Langmuir brightness limit for a thermal ion emitter

1. Statement and conventions

An ion source emits B⁺ ions with current density J and ion temperature Tᵢ. The ions then fall through a potential drop V. The axial brightness of the resulting beam satisfies

B ≤ B_max = (J/π)(1 + qV/(kTᵢ)).

Here q > 0 is the ion charge, V ≥ 0 is the potential of the emitter minus the potential at the observation point, and k is the Boltzmann constant. Write τ = kTᵢ for the thermal energy and η = qV/τ for the reduced voltage.

Brightness is current per area and per solid angle. For a direction at angle θ to the normal of a small area dA it is defined with the projected area:

B = dI/(dA cos θ dΩ).

On the axis θ = 0, and the definition becomes dI/(dA dΩ).

The emitter is an equipotential surface with uniform J and Tᵢ, and it is the sole source of the ions. J counts the ions that leave it. Their phase-space density f, the number of ions per d³r d³p, is Maxwellian for outward momenta:

f = f₀ exp(−p²/(2mτ)).

The motion is non-relativistic with ion mass m. Fields are constant in time, and collisions are absent. The smooth, steady space-charge field of the beam may be part of the fields.

The potential energy is set to zero at the emitter. The total energy E of an ion then equals its kinetic energy at emission, so E ≥ 0. At the observation point its kinetic energy is K = E + qV.

2. First derivation: phase-space density along trajectories

Step 1. Conservation of f. An ion obeys dr/dt = p/m and dp/dt = q(𝓔 + (p/m) × 𝓑), where 𝓔 and 𝓑 are the electric and magnetic fields. The velocity p/m does not depend on r, so its divergence in r is zero. The electric force does not depend on p, and the divergence of p × 𝓑 with respect to p is zero. The flow in phase space is therefore incompressible. By Liouville's theorem, f is constant along each trajectory.

Step 2. Brightness in terms of f. The current through dA carried by ions with momentum between p and p + dp, in the solid angle dΩ at angle θ, is

q f (p/m) cos θ dA p² dp dΩ.

Division by dA cos θ dΩ removes the angular factor. With (p/m) dp = dK and p² = 2mK,

B = 2mq ∫ f K dK.

Step 3. The constant f₀. At the emitter K = E. The emitted current density is the integral of B cos θ over the outward hemisphere:

J = 2mq f₀ ∫₀^∞ E exp(−E/τ) dE · 2π ∫₀^(π/2) cos θ sin θ dθ.

The energy integral is τ², and the angular factor is π. Hence

J = 2πmq f₀ τ², so f₀ = J/(2πmqτ²).

Step 4. Density at the observation point. Take a point at potential drop V and follow a trajectory backwards from it. If the trajectory began at the emitter, its density is the emitted one, f₀ exp(−E/τ), with E = K − qV. If it did not, it carries no ions and f = 0. An ion from the emitter has E ≥ 0, so f also vanishes for K < qV. In every direction, therefore,

f ≤ f₀ exp(−(K − qV)/τ) for K ≥ qV, and f = 0 for K < qV.

Step 5. The bound. Insert this in the expression for B and substitute K = E + qV:

B ≤ 2mq f₀ ∫₀^∞ (E + qV) exp(−E/τ) dE
= 2mq f₀ (τ² + qVτ)
= (J/(πτ²))(τ² + qVτ)
= (J/π)(1 + qV/τ).

This is the stated limit. Equality holds in a given direction when the backward trajectories of all energies K > qV reach the emitter. 

3. Second derivation: rays near the axis

This route follows individual rays through a rotationally symmetric electrostatic column. It obtains the compression of the beam from the ray equation.

Step 1. The emitted current. Let the emitter be flat and normal to the z axis where the axis meets it. Split the emission energy into a transverse part W = (pₓ² + p_y²)/(2m) and a longitudinal part U = p_z²/(2m). The transverse momentum has the normalised distribution

exp(−W/τ) dpₓ dp_y/(2πmτ).

The number of ions crossing the surface per unit time carries the extra weight p_z/m. Since (p_z/m) dp_z = dU, the normalised distribution of U in the emitted current is

exp(−U/τ) dU/τ.

At fixed transverse momentum dU = dE, and W + U = E. The current from area dA is therefore

dI = [J/(2πmτ²)] exp(−E/τ) dA dpₓ dp_y dE.

Step 2. The ray equation. Let ψ(z) be the potential drop from the emitter to the point z on the axis. An axial ion of energy E has momentum

P(z) = √(2m(E + qψ(z))).

Let E + qψ(z) be positive along the whole axis for each E > 0, so that these ions pass. By symmetry the transverse force vanishes on the axis. To first order in the displacement x it is −κ(z)x, where κ(z) contains the lens fields and the space-charge field. With dz/dt = P/m, a ray of fixed E close to the axis obeys

dx/dz = pₓ/P, dpₓ/dz = −mκx/P.

Step 3. The conserved area. Take two solutions (x₁, p₁) and (x₂, p₂) with the same E, and form D = x₁p₂ − x₂p₁. Then

dD/dz = p₁p₂/P − mκx₁x₂/P − p₂p₁/P + mκx₂x₁/P = 0.

The equations are linear, so the ray at the observation plane, marked by a prime, is

x′ = ax + bpₓ, pₓ′ = cx + dpₓ.

The columns (a, c) and (b, d) are the solutions that start from (1, 0) and (0, 1). For this pair D = 1 at the emitter, and so ad − bc = 1 at the observation plane. The same map acts on y and p_y. The Jacobian of the four transverse variables is (ad − bc)² = 1, which gives

dA′ dpₓ′ dp_y′ = dA dpₓ dp_y.

Step 4. From momentum to angle. A ray that arrives on the axis and parallel to it has x′ = pₓ′ = 0. Since the map is invertible, it started with x = pₓ = 0, and likewise for y. Its current per unit of dA′ dpₓ′ dp_y′ dE is thus [J/(2πmτ²)] exp(−E/τ). At the observation plane the transverse momentum has magnitude P′ sin θ, so that near θ = 0

dpₓ′ dp_y′ = P′² dΩ, with P′² = 2m(E + qV).

Step 5. Sum over energies. The axial brightness is

B = [J/(2πmτ²)] ∫₀^∞ 2m(E + qV) exp(−E/τ) dE
= (J/π)(1 + qV/τ).

The lens coefficients a, b, c and d have dropped out, although they may depend on E. Every lossless column of this class therefore delivers the limiting value on its axis. If a potential barrier or a stop removes some energies, their positive contributions are missing from the integral and B is smaller.

4. A case that attains the limit

Let a wide plane emitter face a parallel plane at potential drop V, with a uniform field between them. Away from the edges the current density at the second plane is again J, and each ion keeps its transverse momentum. An ion arrives within the cone of half-angle θ₀ if

W ≤ s(W + U + qV), with s = sin² θ₀.

For s < 1 this is W ≤ s(U + qV)/(1 − s). Both W and U are exponentially distributed in the current with mean τ, and they are independent. With u = U/τ, the fraction of the current inside the cone is

F = ∫₀^∞ exp(−u){1 − exp[−s(u + η)/(1 − s)]} du
= 1 − (1 − s) exp[−sη/(1 − s)].

For s → 0, F/s tends to 1 + η. The cone has projected solid angle πs, so the axial brightness is the limit of JF/(πs), namely (J/π)(1 + η). The bound is attained and cannot be lowered under the stated premises.

For a finite cone, the inequality exp(−x) ≥ 1 − x gives F ≤ s(1 + η). The mean brightness over the cone thus respects the same bound.

5. Numbers for a boron beam

Take B⁺ with q = e, J = 10 mA/cm², τ = 0.3 eV and V = 40 kV. The reduced voltage is η = 1.33 × 10⁵. At the emitter, where V = 0, the brightness is

J/π = 3.18 mA/(cm² sr).

After acceleration the limit is

B_max = 424 A/(cm² sr).

The term 1 in the factor 1 + η supplies a fraction 7.50 × 10⁻⁶ of this value. The ion mass has cancelled, so another singly charged ion with the same J, τ and V has the same limit.

The limit also bounds the current density J′ that can be concentrated at a point. The first derivation bounds B in every direction. If the ions arrive within a cone of half-angle θ₀ about the surface normal, then

J′ = ∫ B cos θ dΩ ≤ πB_max sin² θ₀ = J(1 + η) sin² θ₀.

For sin θ₀ = 0.005 this gives J′ ≤ 33.3 mA/cm². The bound exceeds the emitted current density, so it permits a compression of the beam at this angle. The plane arrangement of section 4 puts 9.64 mA/cm² into the same cone. It stays below the bound because its brightness falls away from the axis.

The bound on J′ is compared with the current density that the plane arrangement puts into the same cone, both plotted against sin θ₀ for J = 10 mA/cm², τ = 0.3 eV and V = 40 kV. At small angles the two curves merge. At larger angles the bound keeps rising as sin² θ₀, while the plane arrangement levels off at the emitted current density J, marked by the horizontal line.

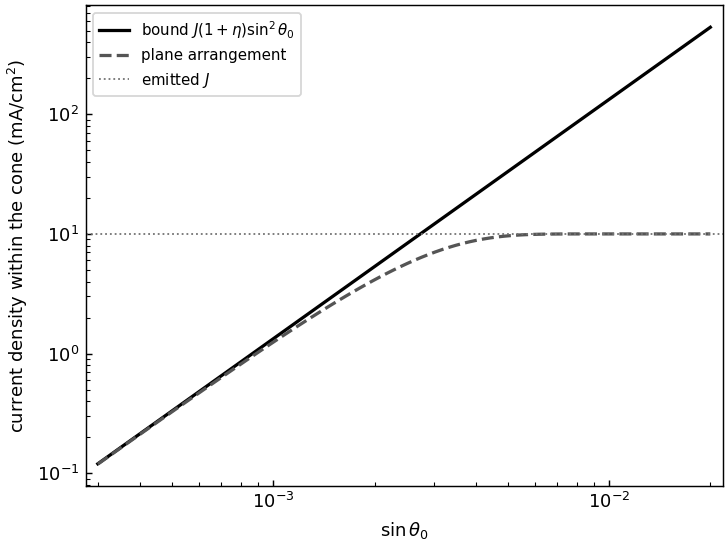

6. What each route assumes

Both routes use the premises of section 1: Maxwellian emission from an equipotential surface, non-relativistic motion, steady fields and no collisions. Steady fields conserve E, which fixes K = E + qV. Maxwellian emission supplies the factor exp(−E/τ).

The first route adds Liouville's theorem for the full six-dimensional phase space. It needs no symmetry, no imaging condition and no small angles, and it admits magnetic fields. It yields an upper bound in every direction. Equality requires the further condition that the backward trajectories reach the emitter.

The second route adds rotational symmetry, purely electrostatic and space-charge forces, a flat emitter at the axis and a transverse force that is linear to first order in the displacement. It does not invoke Liouville's theorem, because the constancy of D follows from the ray equation. It uses J and τ at the centre of the emitter. It yields the brightness on the axis as an equality for a column that passes all emission energies, and a smaller value when some energies are stopped.